# Bounded width of diffusive recovery

In the three models treated here, diffusion-limited recovery from bias-temperature stress spans a bounded number of decades in time, whatever the diffusion constant. We solve an oxide of one cell and of two cells, then compare them with a half-space.

## Premises

- One neutral hydrogen species diffuses with constant $D$ in an initially empty oxide, $z>0$. There is no trapping, and nothing leaves through the far side.
- Each interface trap has released one hydrogen particle, so the trap density $N$ equals the hydrogen content per area.
- The interface concentration $c_I$ is held at $c_0$ during the stress time $t_s$. During the recovery time $t_r$ it is held at zero: each arriving particle repassivates a trap.

The remaining fraction is $r=N(t_r)/N(t_r=0)$. If $r$ reaches 9/10 at $t_{90}$ and 1/10 at $t_{10}$, the width in decades is

$$W=\log_{10}(t_{10}/t_{90}).$$

## One cell

Take cells of thickness $a$ and define $k=D/a^2$. Neighbouring cells exchange hydrogen at rate $k$. The interface lies $a/2$ from the first cell's centre, so it couples at rate $2k$.

A single cell obeys $\dot c=2k(c_I-c)$ and recovers as $r=e^{-2kt_r}$. The rate cancels in the ratio of the two times:

$$W_1=\log_{10}p,\qquad p=\frac{\ln 10}{\ln(10/9)}.$$

This is 1.34 decades for any $D$.

## Two cells

Two cells are the smallest chain in which the stress time shapes the profile. With $\mathbf 1=(1,1)^T$,

$$\dot{\mathbf c}=-kM(\mathbf c-c_I\mathbf 1),\qquad M=\begin{pmatrix}3&-1\\-1&1\end{pmatrix}.$$

Put $\theta=kt_s$ and $u=kt_r$. Stress followed by recovery gives

$$\mathbf c=c_0\,e^{-Mu}\left(\mathbf 1-e^{-M\theta}\mathbf 1\right).$$

The eigenvalues are $\lambda_{1,2}=2\mp\sqrt2$, with orthogonal eigenvectors $\mathbf v_{1,2}=(1,\,1\pm\sqrt2)^T$. They satisfy $(\mathbf 1\cdot\mathbf v_j)^2/|\mathbf v_j|^2=1/\lambda_j$. Expanding $N=a(c_1+c_2)$ in these modes yields

$$r=w_1e^{-\lambda_1u}+w_2e^{-\lambda_2u},\qquad w_j\propto\frac{1-e^{-\lambda_j\theta}}{\lambda_j},\qquad w_1+w_2=1.$$

Thus $D$ sets the time scale and the positive weights, while the ratio of the two rates is fixed. This bounds the width on both sides.

**Upper bound.** Since $e^{-\lambda_2u}\le r\le e^{-\lambda_1u}$, we have $u_{90}\ge\ln(10/9)/\lambda_2$ and $u_{10}\le\ln 10/\lambda_1$. Hence $u_{10}/u_{90}\le p\,\lambda_2/\lambda_1$.

**Lower bound.** Because $p>1$, Jensen's inequality gives $r(pu)\ge r(u)^p$. At $u_{90}$ the right side is $(9/10)^p=1/10$, so $u_{10}\ge p\,u_{90}$.

Together,

$$W_1\le W_2\le W_1+\log_{10}(3+2\sqrt2).$$

The two-cell width lies between 1.34 and 2.11 decades for every $D$, $a$ and $t_s$.

## Numbers

Model a thick SiO₂ gate oxide by two cells with an assumed total thickness of 100 nm, stressed for 1000 s. The three diffusion constants are assumed too, so the results belong to the model. The times are the roots of the two-mode formula.

| $D$ (cm²/s) | $\theta$ | $w_1$ | $t_{90}$ (s) | $t_{10}$ (s) | $W_2$ |
|---|---|---|---|---|---|
| 10⁻¹⁶ | 0.00400 | 0.501 | 1.36 × 10⁴ | 6.88 × 10⁵ | 1.71 |
| 10⁻¹⁴ | 0.400 | 0.620 | 165 | 7790 | 1.67 |
| 10⁻¹² | 40 | 0.854 | 2.78 | 91.5 | 1.52 |

Changing $D$ by 4 decades changes the width by 0.19 decade.

## A half-space

For an infinitely thick continuous oxide, $\partial_tc=D\,\partial_z^2c$. Two basis functions solve the recovery problem, one for switching $c_I$ on and one for switching it off:

$$c=c_0\left[\operatorname{erfc}\frac{z}{2\sqrt{D(t_s+t_r)}}-\operatorname{erfc}\frac{z}{2\sqrt{Dt_r}}\right].$$

Each term obeys the diffusion equation, and they cancel at $z=0$. As $t_r\to0$ the second vanishes for $z>0$, leaving the stress profile. Using $\int_0^\infty\operatorname{erfc}\big(z/(2\sqrt{Dt})\big)\,dz=2\sqrt{Dt/\pi}$,

$$N=2c_0\sqrt{D/\pi}\left(\sqrt{t_s+t_r}-\sqrt{t_r}\right).$$

Normalising removes both $c_0$ and $D$:

$$r=\sqrt{1+x}-\sqrt x,\qquad x=t_r/t_s.$$

Since $1/r=\sqrt{1+x}+\sqrt x$, the inverse is

$$x=\frac{(1-r^2)^2}{4r^2}.$$

This gives $x_{90}$ = 0.0111 and $x_{10}$ = 24.5, so the half-space width is **$W_\infty$ = 3.34 decades**, independent of $D$ and $t_s$. For the stress above, the two times are 11.1 s and 2.45 × 10⁴ s.

## Comparison

The half-space result is also a sum of exponentials, as one integration by parts confirms:

$$r=\int_0^\infty\frac{1-e^{-s}}{s}\,e^{-sx}\,\frac{ds}{2\sqrt{\pi s}}.$$

Here $s$ is a relaxation rate multiplied by $t_s$. The factor $(1-e^{-s})/s$ is the two-cell weight with $s=\lambda_j\theta$. A continuum of rates replaces the two discrete ones, and the width exceeds the two-cell upper bound while staying finite.

The cells carry an intrinsic time $a^2/D$, so changing $D$ moves their recovery along the logarithmic axis. The half-space has no intrinsic length, and $D$ changes neither the position nor the width of its recovery.

The remaining fraction $r$ is plotted against $t_r$ after a stress of 1000 s, for the two-cell oxide of 100 nm with the three diffusion constants of the table, and for the half-space. Raising $D$ moves the two-cell curve to earlier times with little change of shape: its width goes only from 1.71 to 1.52 decades. The half-space curve, the same for every $D$, falls more gradually, yet passes from 9/10 to 1/10 within 3.34 decades.

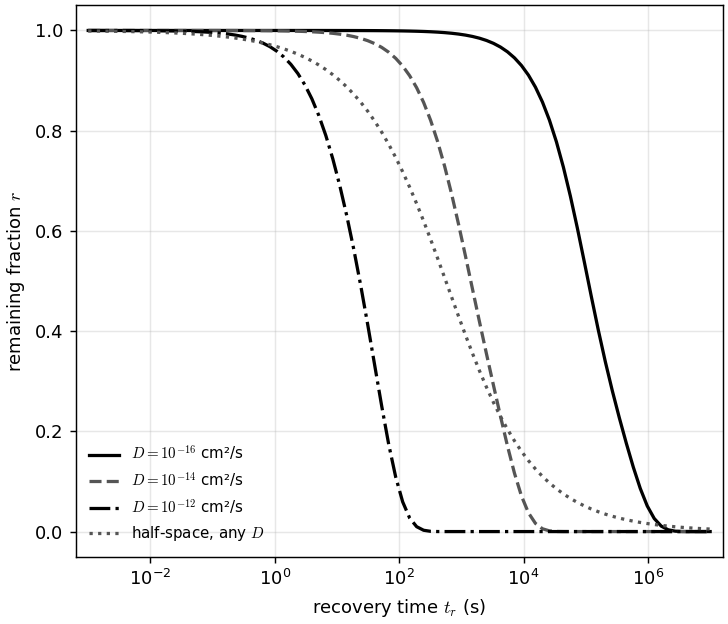

Consider a made-up slow relaxation trace with $t_{90}$ = 0.001 s and $t_{10}$ = 10⁵ s. It spans 8.0 decades, more than any of the three models allows. No choice of $D$ makes them reproduce it.